## Reflectivity of a logistic density transition

### Premises and conventions

The $z$ axis points from vacuum into the film. All properties depend on $z$ alone, and the film is taken as semi-infinite. The material is nonmagnetic and nonabsorbing, with the real relative permittivity

$$
\varepsilon(z)=1-2\delta(z),\qquad \delta(z)=\frac{\delta_s}{1+e^{-z/a}},\qquad \delta_s>0,\quad a>0 .
$$

The first relation defines $\delta$ through the permittivity. The decrement $\delta$ is taken as proportional to the electron density, so the density has the same logistic profile. It tends to zero for $z\to-\infty$ and to its film value for $z\to+\infty$.

Fields vary in time as $e^{-i\omega t}$, so for $k>0$ the wave $e^{ikz}$ travels into the film. The vacuum wavenumber is $k_0=2\pi/\lambda$, and $\theta$ is the grazing angle, measured from the surface. The electric field is perpendicular to the plane of incidence (s polarisation):

$$
\mathbf E=\hat{\mathbf y}\,\psi(z)\,e^{ik_0x\cos\theta}.
$$

The normal wavevectors on the two sides are

$$
k_1=k_0\sin\theta,\qquad k_2=\sqrt{k_1^2-2k_0^2\delta_s}.
$$

The angle is such that $2\delta_s<\sin^2\theta$. Both wavevectors are then real, with $k_1>k_2>0$.

### The wave equation

Maxwell's equations give $\nabla\times\nabla\times\mathbf E=k_0^2\varepsilon\mathbf E$. The field has a $y$ component alone, and this component does not depend on $y$. Hence $\nabla\cdot\mathbf E=0$, and the double curl reduces to $-\nabla^2\mathbf E$. Inserting the field gives

$$
\psi''+k^2(z)\psi=0,\qquad
k^2(z)=k_0^2\varepsilon(z)-k_0^2\cos^2\theta
=k_1^2-\frac{k_1^2-k_2^2}{1+e^{-z/a}} .
$$

The solution sought carries no wave arriving from inside the film. Its asymptotic forms are

$$
\psi\to e^{ik_2z}\quad(z\to+\infty),\qquad
\psi\to \alpha e^{ik_1z}+\beta e^{-ik_1z}\quad(z\to-\infty).
$$

The time-averaged energy flux along $z$ is $\operatorname{Im}(\psi^*\psi')/(2\omega\mu_0)$. A plane wave of amplitude $\alpha$ and normal wavevector $k_1$ therefore carries a flux proportional to $k_1|\alpha|^2$. The reflectivity, defined as the ratio of reflected to incident flux, is

$$
R=\left|\frac{\beta}{\alpha}\right|^2 .
$$

### Reduction to the hypergeometric equation

Introduce the dimensionless quantities

$$
y=e^{-z/a},\qquad \kappa_1=ak_1,\qquad \kappa_2=ak_2,\qquad \vartheta=y\frac{d}{dy}.
$$

Since $d/dz=-\vartheta/a$, the second derivative is $\vartheta^2/a^2$. The squared wavevector becomes

$$
a^2k^2=\frac{\kappa_2^2+\kappa_1^2y}{1+y}.
$$

Multiplying the wave equation by $a^2(1+y)$ gives

$$
(\vartheta^2+\kappa_2^2)\psi+y(\vartheta^2+\kappa_1^2)\psi=0 .
$$

The required wave in the film is $e^{ik_2z}=y^{-i\kappa_2}$. This suggests the substitution $\psi=y^{-i\kappa_2}w(y)$. Because

$$
\vartheta\left(y^{-i\kappa_2}w\right)=y^{-i\kappa_2}(\vartheta-i\kappa_2)w,
$$

each $\vartheta$ is replaced by $\vartheta-i\kappa_2$. The two operators then factor as

$$
(\vartheta-i\kappa_2)^2+\kappa_2^2=\vartheta(\vartheta-2i\kappa_2),
$$

$$
(\vartheta-i\kappa_2)^2+\kappa_1^2=(\vartheta+A)(\vartheta+B),
$$

with

$$
A=i(\kappa_1-\kappa_2),\qquad B=-i(\kappa_1+\kappa_2),\qquad C=1-2i\kappa_2=1+A+B .
$$

The equation for $w$ is therefore

$$
\vartheta(\vartheta+C-1)w=-y(\vartheta+A)(\vartheta+B)w .
$$

This is Gauss's hypergeometric equation in the variable $-y$. To obtain the solution with $w(0)=1$, insert $w=\sum_{m\ge0}c_m(-y)^m$ with $c_0=1$. Since $\vartheta y^m=my^m$, comparison of powers gives

$$
(m+1)(m+C)c_{m+1}=(m+A)(m+B)c_m .
$$

The factor $m+C$ has real part $m+1$ and does not vanish. The recurrence thus determines every coefficient, and

$$
w(y)={}_2F_1(A,B;C;-y)=\frac{\Gamma(C)}{\Gamma(A)\Gamma(B)}
\sum_{m=0}^{\infty}\frac{\Gamma(A+m)\Gamma(B+m)}{\Gamma(C+m)}\frac{(-y)^m}{m!}.
$$

The series converges for $0<y<1$, which is the half-space $z>0$. As $z\to+\infty$, $y\to0$ and $\psi\to e^{ik_2z}$, as required.

### Continuation to the vacuum side

The incident and reflected amplitudes are found at $y\to\infty$, outside the convergence disk of the series. A Barnes integral supplies the continuation:

$$
J(y)=\frac1{2\pi i}\int_L f(s)\,y^s\,ds,\qquad
f(s)=\frac{\Gamma(A+s)\Gamma(B+s)\Gamma(-s)}{\Gamma(C+s)} .
$$

The path $L$ runs upward along the imaginary axis, with small indentations. It passes to the left of $s=0$ and to the right of $s=-A$ and $s=-B$. These three points are distinct because $k_1>k_2>0$. Thus all poles of $\Gamma(-s)$ lie to the right of $L$, and all poles of $\Gamma(A+s)$ and $\Gamma(B+s)$ lie to its left.

**Agreement with the series.** Stirling's formula shows that $f(s)$ decays as $|{\operatorname{Im}s}|^{-2}e^{-\pi|\operatorname{Im}s|}$ along vertical lines. The path can therefore be shifted to the right, to $\operatorname{Re}s=N+\tfrac12$ with integer $N\ge0$, when the crossed poles are included. On the shifted line write

$$
f(s)=-\frac{\pi}{\sin\pi s}\,
\frac{\Gamma(A+s)\Gamma(B+s)}{\Gamma(C+s)\Gamma(1+s)} .
$$

By Stirling's formula and $A+B-C-1=-2$, the ratio of gamma functions is bounded by a constant times $|s|^{-2}$ for $\operatorname{Re}s\ge\tfrac12$. Also, $|\sin\pi s|=\cosh(\pi\operatorname{Im}s)$ on the shifted line. The remaining integral is thus bounded by a constant times $y^{N+1/2}$, which tends to zero for $0<y<1$ as $N\to\infty$.

At $s=m$, the residue of $\Gamma(-s)$ is $-(-1)^m/m!$. The poles are enclosed clockwise, which supplies another minus sign. Summing their contributions gives

$$
J(y)=\sum_{m=0}^{\infty}\frac{\Gamma(A+m)\Gamma(B+m)}{\Gamma(C+m)}\frac{(-y)^m}{m!}
=\frac{\Gamma(A)\Gamma(B)}{\Gamma(C)}\,w(y),\qquad 0<y<1 .
$$

The exponential decay of $f$ makes $J(y)$ analytic for $|\arg y|<\pi$. By analytic continuation, the same relation defines $w$, and the differential equation holds, for all $y>0$.

**Behaviour at large $y$.** Now shift $L$ to the left, to $\operatorname{Re}s=-\tfrac12$. The crossed poles are those at $s=-A$ and $s=-B$. They are simple because $A-B=2i\kappa_1\ne0$, and they are enclosed counterclockwise. Hence

$$
J(y)=\frac{\Gamma(A)\Gamma(B-A)}{\Gamma(C-A)}y^{-A}
+\frac{\Gamma(B)\Gamma(A-B)}{\Gamma(C-B)}y^{-B}+O(y^{-1/2}).
$$

Applying $\vartheta$ multiplies the integrand by $s$, which leaves the integral convergent and its bound of order $y^{-1/2}$. The asymptotic form consequently applies to the derivative as well.

Use $C-A=1+B$ and $C-B=1+A$, and multiply by $\Gamma(C)/[\Gamma(A)\Gamma(B)]$ and by $y^{-i\kappa_2}$. The two powers are

$$
y^{-i\kappa_2-A}=y^{-i\kappa_1}=e^{ik_1z},\qquad
y^{-i\kappa_2-B}=y^{i\kappa_1}=e^{-ik_1z}.
$$

The first is the incident wave and the second the reflected wave. Their amplitudes are

$$
\alpha=\frac{\Gamma(C)\Gamma(B-A)}{\Gamma(B)\Gamma(1+B)},\qquad
\beta=\frac{\Gamma(C)\Gamma(A-B)}{\Gamma(A)\Gamma(1+A)} .
$$

### The reflectivity

Division eliminates $\Gamma(C)$:

$$
\frac{\beta}{\alpha}=\frac{\Gamma(2i\kappa_1)}{\Gamma(-2i\kappa_1)}\,
\frac{\Gamma(B)\Gamma(1+B)}{\Gamma(A)\Gamma(1+A)} .
$$

The first fraction has modulus one because its numerator and denominator are complex conjugates. For the second, set $s=ix$ with real $x>0$ in the reflection formula $\Gamma(s)\Gamma(1-s)=\pi/\sin\pi s$. Since $\Gamma(1-ix)=-ix\,\Gamma(-ix)$,

$$
-ix\,|\Gamma(ix)|^2=\frac{\pi}{i\sinh\pi x},
\qquad\text{so}\qquad
|\Gamma(ix)|^2=\frac{\pi}{x\sinh\pi x}.
$$

With $\Gamma(1+B)=B\,\Gamma(B)$ and $|B|=\kappa_1+\kappa_2$, this gives

$$
|\Gamma(B)\Gamma(1+B)|=|B|\,|\Gamma(B)|^2
=\frac{\pi}{\sinh\pi(\kappa_1+\kappa_2)} .
$$

The same step with $|A|=\kappa_1-\kappa_2$ gives

$$
|\Gamma(A)\Gamma(1+A)|=\frac{\pi}{\sinh\pi(\kappa_1-\kappa_2)} .
$$

Taking the squared modulus of $\beta/\alpha$ yields the result:

$$
\boxed{\,R=\left[\frac{\sinh\pi a(k_1-k_2)}{\sinh\pi a(k_1+k_2)}\right]^2\,}
$$

### Energy balance

The transmitted wave has unit amplitude, so the transmissivity is $T=k_2/(k_1|\alpha|^2)$. The modulus formula also gives

$$
|\Gamma(C)|^2=\frac{2\pi\kappa_2}{\sinh2\pi\kappa_2},\qquad
|\Gamma(B-A)|^2=\frac{\pi}{2\kappa_1\sinh2\pi\kappa_1}.
$$

Inserting these in $\alpha$ leads to

$$
T=\frac{\sinh(2\pi\kappa_1)\sinh(2\pi\kappa_2)}{\sinh^2\pi(\kappa_1+\kappa_2)} .
$$

The identity $\sinh^2(u+v)-\sinh^2(u-v)=\sinh2u\,\sinh2v$, with $u=\pi\kappa_1$ and $v=\pi\kappa_2$, then gives $R+T=1$. This agrees with conservation of $\operatorname{Im}(\psi^*\psi')$, which follows from the wave equation with real $k^2(z)$.

### Relation to an abrupt surface and to its rms width

For an abrupt step between the same two media, continuity of $\psi$ and $\psi'$ gives the Fresnel reflectivity

$$
R_F=\left(\frac{k_1-k_2}{k_1+k_2}\right)^2 .
$$

To compare it with $R$, define $g(x)=\ln[(\sinh x)/x]$. The partial-fraction expansion of the hyperbolic cotangent gives, for $x>0$,

$$
g'(x)=\coth x-\frac1x=\sum_{n=1}^{\infty}\frac{2x}{x^2+n^2\pi^2}.
$$

Every term is positive. Dropping $x^2$ from the denominators increases the sum, and $\sum_{n\ge1}n^{-2}=\pi^2/6$, so $0<g'(x)<x/3$. With $x_-=\pi a(k_1-k_2)$ and $x_+=\pi a(k_1+k_2)$,

$$
\ln\frac{R}{R_F}=-2\int_{x_-}^{x_+}g'(x)\,dx .
$$

The upper bound on $g'$ integrates to $(x_+^2-x_-^2)/6$, and $x_+^2-x_-^2=4\pi^2a^2k_1k_2$. Therefore

$$
R_F\,e^{-4k_1k_2\sigma^2}<R<R_F,\qquad \sigma=\frac{\pi a}{\sqrt3}.
$$

As $a\to0$ at fixed wavevectors, both bounds tend to $R_F$, and so does $R$.

The length $\sigma$ is the rms width of the normalised density gradient $p(z)=\delta'(z)/\delta_s$. To show this, put $u=1/(1+e^{-z/a})$, for which $p\,dz=du$ and $e^{z/a}=u/(1-u)$. For real $q$, the Fourier transform is a beta integral:

$$
\int_{-\infty}^{\infty}p(z)e^{iqz}dz
=\int_0^1u^{iaq}(1-u)^{-iaq}du
=\Gamma(1+iaq)\Gamma(1-iaq)
=\frac{\pi aq}{\sinh\pi aq}.
$$

Its expansion begins $1-\pi^2a^2q^2/6$. Comparison with $1-q^2\langle z^2\rangle/2$ gives zero mean and $\langle z^2\rangle=\pi^2a^2/3=\sigma^2$.

The same transform appears in the weak-contrast limit. When $\delta_s\to0$ at fixed $k_1$, $k_2\to k_1$ and

$$
\frac{R}{R_F}\to\left(\frac{2\pi ak_1}{\sinh2\pi ak_1}\right)^2 ,
$$

which is the squared Fourier transform of $p$ at $q=2k_1$.

### Numerical illustration: graded silicon oxynitride surface

Consider a model silicon oxynitride film with a logistic surface of $a=$ 0.5 nm. The X-ray wavelength is 0.154 nm and the grazing angle is 1.0°. The film decrement $\delta_s$ is assumed to be 8 × 10⁻⁶; absorption is set to zero in accordance with the premises. The condition $2\delta_s<\sin^2\theta$ is satisfied, and the formulas above give:

| Quantity | Value |
|---|---|
| $k_1$ | 0.7121 nm⁻¹ |
| $k_2$ | 0.6931 nm⁻¹ |
| rms width $\sigma$ | 0.907 nm |
| Fresnel reflectivity $R_F$ | 1.82 × 10⁻⁴ |
| lower bound $R_Fe^{-4k_1k_2\sigma^2}$ | 3.59 × 10⁻⁵ |
| reflectivity $R$ of the logistic surface | 4.40 × 10⁻⁵ |

The grading reduces the reflectivity to 0.242 of the Fresnel value. If this ratio were interpreted with the factor $e^{-4k_1k_2\sigma_{\rm app}^2}$, the apparent width would be

$$
\sigma_{\rm app}=\sqrt{\frac{\ln(R_F/R)}{4k_1k_2}},
$$

or 0.848 nm. The lower bound on $R$ implies $\sigma_{\rm app}<\sigma$, so this interpretation underestimates the rms width of the logistic surface. For the assumed decrement, the model surface has a reflectivity of $R=$ 4.40 × 10⁻⁵.

How does the effect of the grading on the reflectivity change with the grazing angle? The plot shows $R$, the Fresnel reflectivity $R_F$ and the lower bound $R_Fe^{-4k_1k_2\sigma^2}$ against $\theta$, with $a=$ 0.5 nm, $\lambda=$ 0.154 nm and the assumed $\delta_s=$ 8 × 10⁻⁶ held fixed. The three curves nearly coincide at the smallest angles shown and separate as $\theta$ increases, with $R$ falling well below $R_F$ but less steeply than the lower bound.

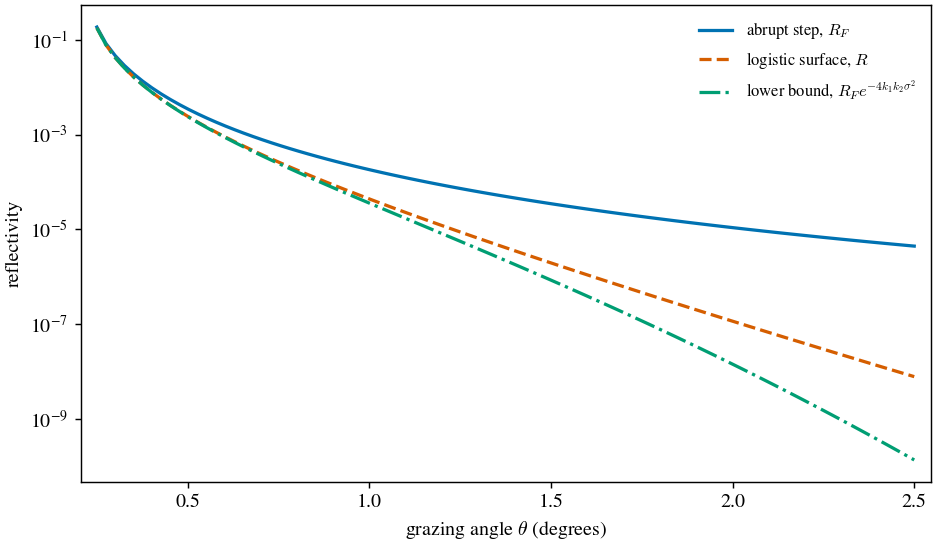

